# Appendix: Response of the Axilrod–Teller effective pair potential in a compressed process gas

## A.1 Question

A model process gas consists of identical, isotropic, polarizable molecules at number density $\rho$ and temperature $T$. Each molecule has a hard core of diameter $\sigma$, a static polarizability volume $\alpha$ (Gaussian convention) and one oscillator frequency $\omega_0$. The state is $\rho=$ 10²¹ cm$^{-3}$ and $T=$ 400 K. The assumed molecular parameters are $\alpha=$ 5 Å$^3$, $\hbar\omega_0=$ 10 eV and $\sigma=$ 5 Å.

How do the effective pair attraction and the three-body energy respond when one of the following is changed and the other stated parameters are held?

1. The density is multiplied by 2 at fixed temperature.
2. The polarizability is multiplied by 1.2 at fixed $\omega_0$.
3. The oscillator frequency is multiplied by 0.9 at fixed $\alpha$.
4. The gas is heated from 400 K to 440 K at fixed pressure.
5. The core diameter is multiplied by 1.1 at fixed density.

The premises are instantaneous dipole coupling, oscillators in their ground state, and leading order in density and in the dispersion coefficients. Cross terms between $C_6$ and $C_9$ are dropped. The corresponding expansion parameters are $\rho\sigma^3=$ 0.125 and $C_6/(k_BT\sigma^6)=$ 0.348, with $C_6$ defined below.

## A.2 The three-body term

Let $\mathbf T_{ij}=(3\hat{\mathbf r}_{ij}\hat{\mathbf r}_{ij}-\mathbf 1)/r_{ij}^3$, so that two dipoles have the coupling energy $-\boldsymbol\mu_i\cdot\mathbf T_{ij}\cdot\boldsymbol\mu_j$. Let $\mathbf T$ without indices be the matrix of all these blocks, with zero diagonal blocks. The shift of the zero-point energy is

$$
E=\frac{\hbar}{2\pi}\int_0^\infty \ln\det\left[\mathbf 1-\alpha(i\omega)\mathbf T\right]d\omega
=-\frac{\hbar}{2\pi}\sum_{n\ge2}\frac1n\int_0^\infty\alpha^n(i\omega)\,\mathrm{Tr}\,\mathbf T^n\,d\omega .
$$

For a pair, $\mathrm{Tr}\,\mathbf T^2=12/r^6$. The second-order energy is therefore $-C_6/r^6$ with

$$
C_6=\frac{3\hbar}{\pi}\int_0^\infty\alpha^2(i\omega)\,d\omega .
$$

For a triple, six closed walks visit all three molecules, so $\mathrm{Tr}\,\mathbf T^3=6\,\mathrm{Tr}(\mathbf T_{12}\mathbf T_{23}\mathbf T_{31})$. With the interior angles $a,b,c$ of the triangle,

$$
\mathrm{Tr}(\mathbf T_{12}\mathbf T_{23}\mathbf T_{31})=-3\,\frac{1+3\cos a\cos b\cos c}{(r_{12}r_{23}r_{31})^3}.
$$

The third-order energy is thus

$$
V_3=C_9\frac{1+3\cos a\cos b\cos c}{(r_{12}r_{23}r_{31})^3},\qquad
C_9=\frac{3\hbar}{\pi}\int_0^\infty\alpha^3(i\omega)\,d\omega .
$$

The one-oscillator form $\alpha(i\omega)=\alpha/(1+\omega^2/\omega_0^2)$ gives

$$
C_6=\tfrac34\alpha^2\hbar\omega_0,\qquad
C_9=\tfrac9{16}\alpha^3\hbar\omega_0=\tfrac34\alpha C_6 .
$$

For the model gas, $C_6=$ 188 eV Å$^6$ and $C_9=$ 703 eV Å$^9$.

## A.3 Two effective potentials

**Matching $g(r)$.** Write $u_{ij}$ for the pair potential, $\beta=1/(k_BT)$ and $e_{ij}=e^{-\beta u_{ij}}$. To first order in density,

$$
g(r_{12})=e_{12}\left[1+\rho\int\left(e_{13}e_{23}e^{-\beta V_3}-e_{13}-e_{23}+1\right)d^3r_3\right].
$$

A system with pair forces alone and potential $u+\Delta_g$, where $\Delta_g$ is of order $\rho$, has the same $g(r)$ to this order and to first order in $V_3$ if

$$
\Delta_g(r_{12})=\rho\int e_{13}e_{23}V_3\,d^3r_3 .
$$

At the stated order the weights $e_{13}e_{23}$ are those of the hard cores: one if $r_{13}>\sigma$ and $r_{23}>\sigma$, and zero otherwise.

**Matching the energy.** First-order perturbation theory gives the free-energy change at fixed $T$ and volume as the mean of the perturbation. For $N$ molecules the triple term and its pair replacement give

$$
\frac{N\rho^2}{6}\iint e_{12}e_{13}e_{23}V_3\,d^3r_2\,d^3r_3
=\frac{N\rho}{2}\int e_{12}\Delta_E\,d^3r_2 .
$$

The choice $\Delta_E=\Delta_g/3$ satisfies this equation. Both sides are independent of temperature for hard-core weights, so the internal energies agree as well. The factor one third arises because each triple contains three pairs.

## A.4 The average over the third molecule

Let $b_1(r)$ be the density of a uniform ball of radius $\sigma$ and unit charge, and let $\psi$ be its electrostatic potential. Outside the ball $\psi=1/r$; inside it $\nabla\nabla\psi=-\mathbf 1/\sigma^3$. The dipole tensor cut off at $\sigma$ is therefore

$$
\mathbf T_\sigma=\nabla\nabla\psi+\frac{4\pi}{3}b_1\mathbf 1 .
$$

With the convention $\hat f(\mathbf k)=\int e^{-i\mathbf k\cdot\mathbf r}f(\mathbf r)\,d^3r$, and $\hat{\mathbf k}$ the unit vector along $\mathbf k$,

$$
\hat{\mathbf T}_\sigma=-4\pi\hat b_1\left(\hat{\mathbf k}\hat{\mathbf k}-\tfrac13\mathbf 1\right),\qquad
\hat{\mathbf T}_\sigma^2=16\pi^2\hat b_1^2\left(\tfrac13\hat{\mathbf k}\hat{\mathbf k}+\tfrac19\mathbf 1\right).
$$

Let $b$ be the convolution of $b_1$ with itself and $\phi$ the potential of the charge density $b$. Transforming back gives

$$
\int\mathbf T_\sigma(\mathbf r_{23})\mathbf T_\sigma(\mathbf r_{31})\,d^3r_3
=-\frac{4\pi}{3}\nabla\nabla\phi+\frac{16\pi^2}{9}b\,\mathbf 1 .
$$

The last term vanishes in the trace with the traceless $\mathbf T_{12}$. If $q(r)$ is the charge of $b$ within radius $r$, then $\phi'=-q/r^2$ and

$$
\mathrm{Tr}(\mathbf T_{12}\nabla\nabla\phi)=\frac{2}{r^3}\left(\phi''-\frac{\phi'}{r}\right)
=\frac{6}{r^6}\left(q-\frac{4\pi}{3}r^3b\right).
$$

Since $V_3=-(C_9/3)\mathrm{Tr}(\mathbf T_{12}\mathbf T_{23}\mathbf T_{31})$,

$$
\Delta_g(r)=\frac{8\pi}{3}\frac{\rho C_9}{r^6}K(s),\qquad s=\frac r\sigma,\qquad K=q-\frac{4\pi}{3}r^3b .
$$

For $s\ge2$ the density $b$ vanishes and $q=1$, hence $K=1$. For $1\le s\le2$ the overlap volume of two balls gives

$$
b=\frac{3}{4\pi\sigma^3}\left(1-\frac{3s}{4}+\frac{s^3}{16}\right),\qquad
q=s^3-\frac{9s^4}{16}+\frac{s^6}{32},
$$

and therefore

$$
K(s)=\frac{s^4(6-s^2)}{32}.
$$

Thus $K$ rises from $5/32$ at contact to 1 at $r=2\sigma$. The familiar coefficient $8\pi/3$ holds for separations at which the two exclusion spheres do not overlap.

The repulsion $\Delta_g$ lies below its $r^{-6}$ form at separations under $2\sigma$, most strongly at contact, and joins it at $r=2\sigma$. Both curves are plotted against $r/\sigma$ for the model gas, with $\rho=$ 10²¹ cm$^{-3}$, $\alpha=$ 5 Å$^3$, $\hbar\omega_0=$ 10 eV and $\sigma=$ 5 Å held fixed.

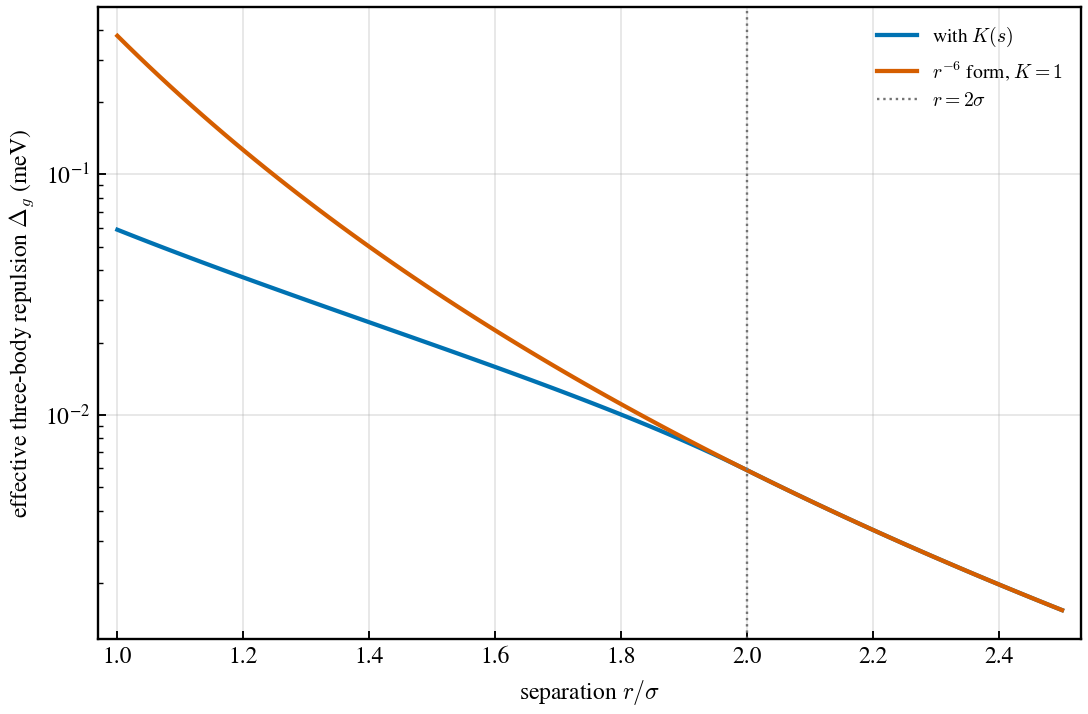

For $r\ge2\sigma$ the two effective potentials have the tails $-S_g/r^6$ and $-S_E/r^6$, where

$$
S_g=C_6(1-x),\qquad S_E=C_6\left(1-\frac x3\right),\qquad
x=\frac{8\pi}{3}\frac{\rho C_9}{C_6}=2\pi\rho\alpha .
$$

The three-body energy per molecule includes the range $\sigma<r<2\sigma$:

$$
\frac{U_3}{N}=\frac\rho2\int_\sigma^\infty\frac{\Delta_g}{3}\,4\pi r^2dr
=\frac{5\pi^2}{18}\frac{\rho^2C_9}{\sigma^3}.
$$

In the starting state $x=$ 3.14%, and $U_3/N=$ 0.0154 meV. The energy of the pair attraction, $U_2/N=-2\pi\rho C_6/(3\sigma^3)$, is −3.14 meV.

## A.5 Prediction by reasoning

**Higher density.** A pair has more third molecules around it, while $C_6$ is unchanged. The loss $x$ grows in proportion to $\rho$, so both tails weaken. The absolute weakening of $S_E$ is one third of that of $S_g$. The positive energy $U_3/N$ grows as $\rho^2$, since a molecule needs two partners to form a triple.

**Higher polarizability.** Two effects compete: $C_6$ grows as $\alpha^2$, and the fractional loss grows as $\alpha$. The product $\alpha^2(1-2\pi\rho\alpha)$ increases with $\alpha$ as long as $x<2/3$. This condition holds before and after the change, so the tail strengthens, by a factor slightly below the square of the multiplier. The three-body energy grows as its cube.

**Lower frequency.** Both dispersion coefficients are proportional to $\omega_0$. Their ratio, and with it $x$, stays fixed. Both tails and $U_3/N$ fall by the same factor as $\omega_0$.

**Heating at fixed pressure.** Temperature does not enter $\Delta_g$ explicitly at this order. It acts through the density, which at leading order follows $\rho=p/(k_BT)$, where $p$ is the pressure. The gas expands, $x$ falls as $1/T$, and the attraction becomes stronger. The energy $U_3/N$ falls as $1/T^2$. At fixed volume the same heating would change neither quantity.

**Larger core.** For separations beyond twice the new diameter, $K$ remains 1 and the tail does not respond. At a fixed smaller separation $s$ decreases. Because $K'(s)=3s^3(4-s^2)/16$ is positive for $1\le s<2$, the three-body repulsion decreases there. The energy falls as $\sigma^{-3}$.

## A.6 Calculation

Let $f$ be the multiplier of the changed parameter. For a density change,

$$
\frac{S_g'}{S_g}=\frac{1-fx}{1-x},\qquad
\frac{S_E'}{S_E}=\frac{1-fx/3}{1-x/3},\qquad
\frac{U_3'}{U_3}=f^2 .
$$

Heating uses the same expressions with $f=T/T'$, where $T'$ is the final temperature. For a polarizability change the first two ratios acquire the additional factor $f^2$, and the energy ratio is $f^3$. For a frequency change all three ratios equal $f$. For a core change they are 1, 1 and $f^{-3}$, the first two referring to the tail beyond twice the larger diameter.

Primes denote values after the change. All entries are percentages; the last three columns are relative changes.

| Change | $x'$ | $S_g$ | $S_E$ | $U_3/N$ |
|---|---:|---:|---:|---:|
| Density × 2 | 6.28 | −3.24 | −1.06 | 300 |
| Polarizability × 1.2 | 3.77 | 43.1 | 43.7 | 72.8 |
| Frequency × 0.9 | 3.14 | −10 | −10 | −10 |
| Heating to 440 K | 2.86 | 0.295 | 0.0962 | −17.4 |
| Core × 1.1 | 3.14 | 0 | 0 | −24.9 |

The signs agree with the reasoning in every row.

The response to the core is visible at a fixed separation of $3/2$ of the original diameter. There $K$ falls from 0.593 to 0.447, and the effective attraction $C_6(1-xK)/r^6$ rises by 0.467%.

The density change also separates the uses of the two potentials. If $\Delta_g$ is inserted into the energy integral in place of $\Delta_E$, the result is $3U_3$, an excess of $2U_3$. This excess is 0.0308 meV per molecule in the starting state and 0.123 meV after compression. If instead the tail $S_g$ of the starting state is retained after compression, the attraction is too strong by $(f-1)xC_6/r^6$, which is 3.14% of the bare pair attraction. An effective potential of this kind therefore carries two labels: the density for which it was formed and the quantity it reproduces.